# Prediction: an 85 Ω film would heat more than the reflection-free one

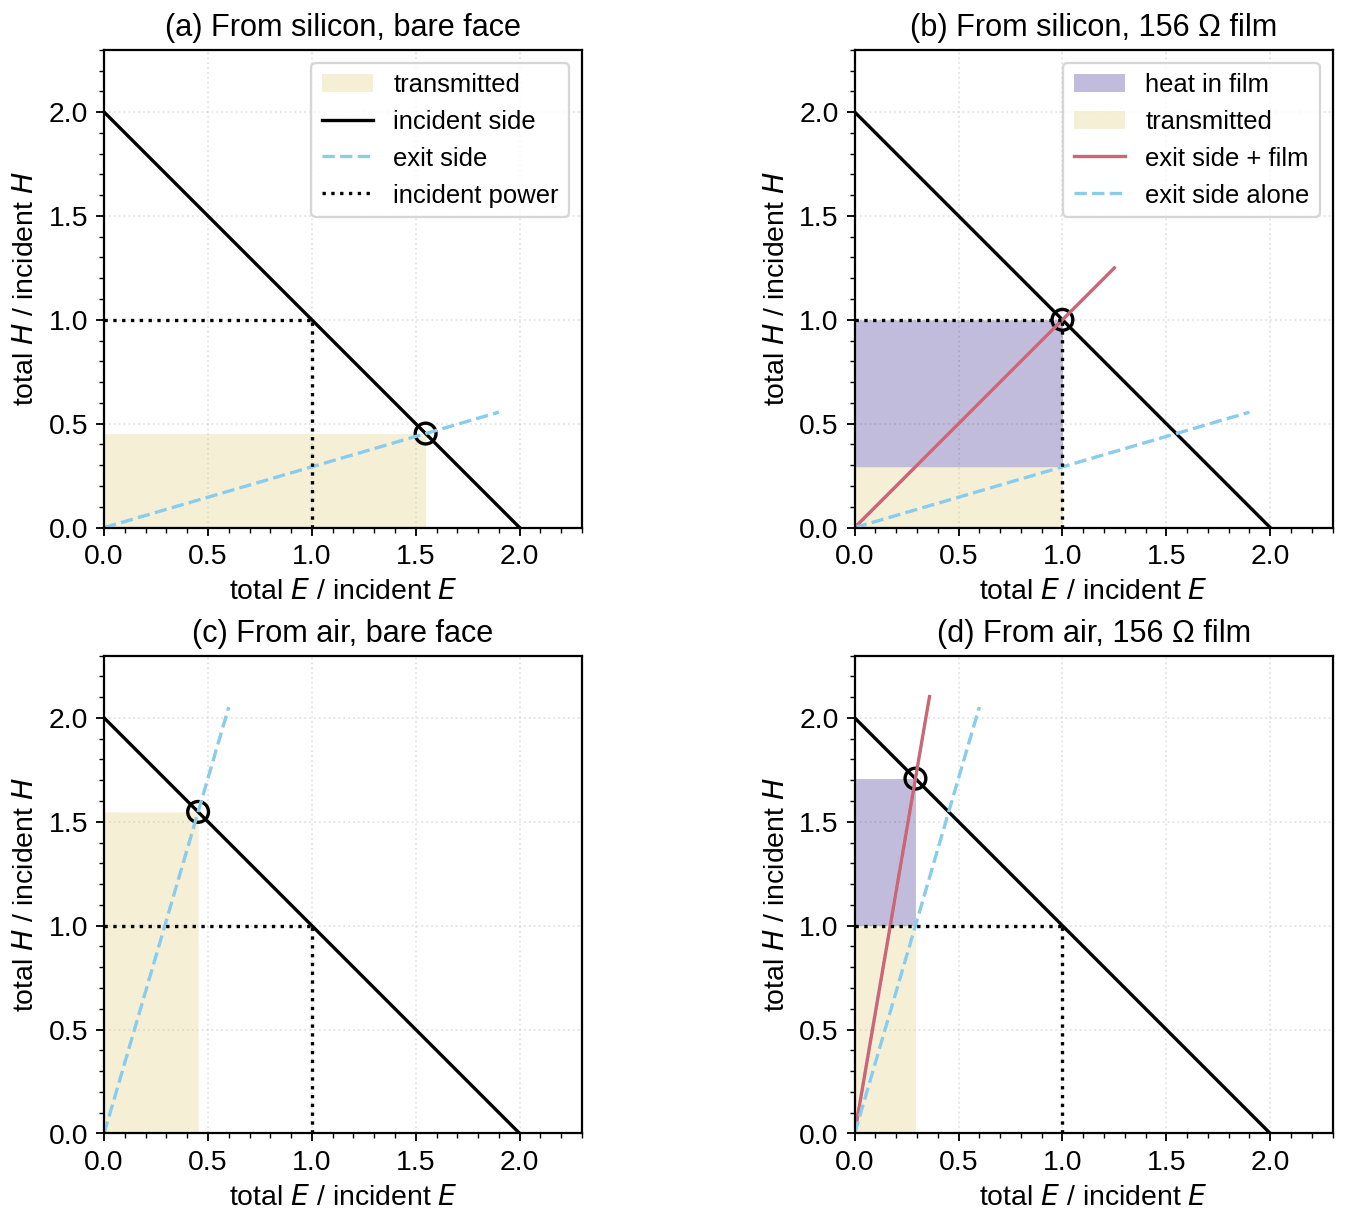

In panel (b), the purple and yellow areas exactly fill the dotted square, which represents the incident power. Nothing is reflected, so it is tempting to conclude that this film also takes as much heat from the wave as any film could. I predict that it does not: lowering the sheet resistance should bring back some reflection and still enlarge the purple area.

The panels are calculated for normal incidence on a face between lossless silicon (index 3.42) and air, with a very thin film whose current follows the field without delay. Areas are powers because each is a product of $E$ and $H$.

**What moves.** Changing the film leaves the black and blue lines where they are. Only the red line turns. Lower resistance makes it steeper, and the circle slides up the black line to the left.

**Where the heat peaks.** The purple rectangle is as wide as the circle's horizontal position $x$, and as high as the vertical gap between the black and blue lines there. That gap shrinks linearly from 2 at $x=0$ to zero where the two lines cross, at $x_0\approx1.55$. The heat fraction is therefore

$$A=2x\left(1-\frac{x}{x_0}\right),$$

which is largest at $x=x_0/2\approx0.77$, not at the present $x=1$. The best absorber halves the field found at the bare face.

**Which film does this.** The purple height measures the film's current, so height divided by width is proportional to conductance. It is now about 0.71; at the peak the height is 1 and the ratio is $1/0.774=1.29$. The resistance must fall to

$$156\ \Omega\times\frac{0.708}{1.29}\approx 85\ \Omega\ \text{per square}.$$

**Predicted panel (b).** The circle sits near (0.77, 1.23), outside the dotted square. Heat rises from 71% to 77% of the incident power, while transmission drops from 29% to about 18%. The remaining 5% is reflected. The yellow area loses more than the reflected wave carries away, and the purple area gains the difference.

**Predicted panel (d).** The same argument applies, but the black and blue lines now cross at $x_0\approx0.45$. The circle should move to about (0.23, 1.77), and heat should rise from 21% to 23%. The purple rectangle is again exactly 1 high, and the resistance needed is again 85 Ω. So although a resistive film can cancel reflection only for the wave from silicon, one and the same film maximizes heating from both sides.

**What would refute this.** Within this model, the purple area in both panels should shrink if the resistance is moved either way from 85 Ω. If it kept growing as the resistance fell further, the argument would be wrong.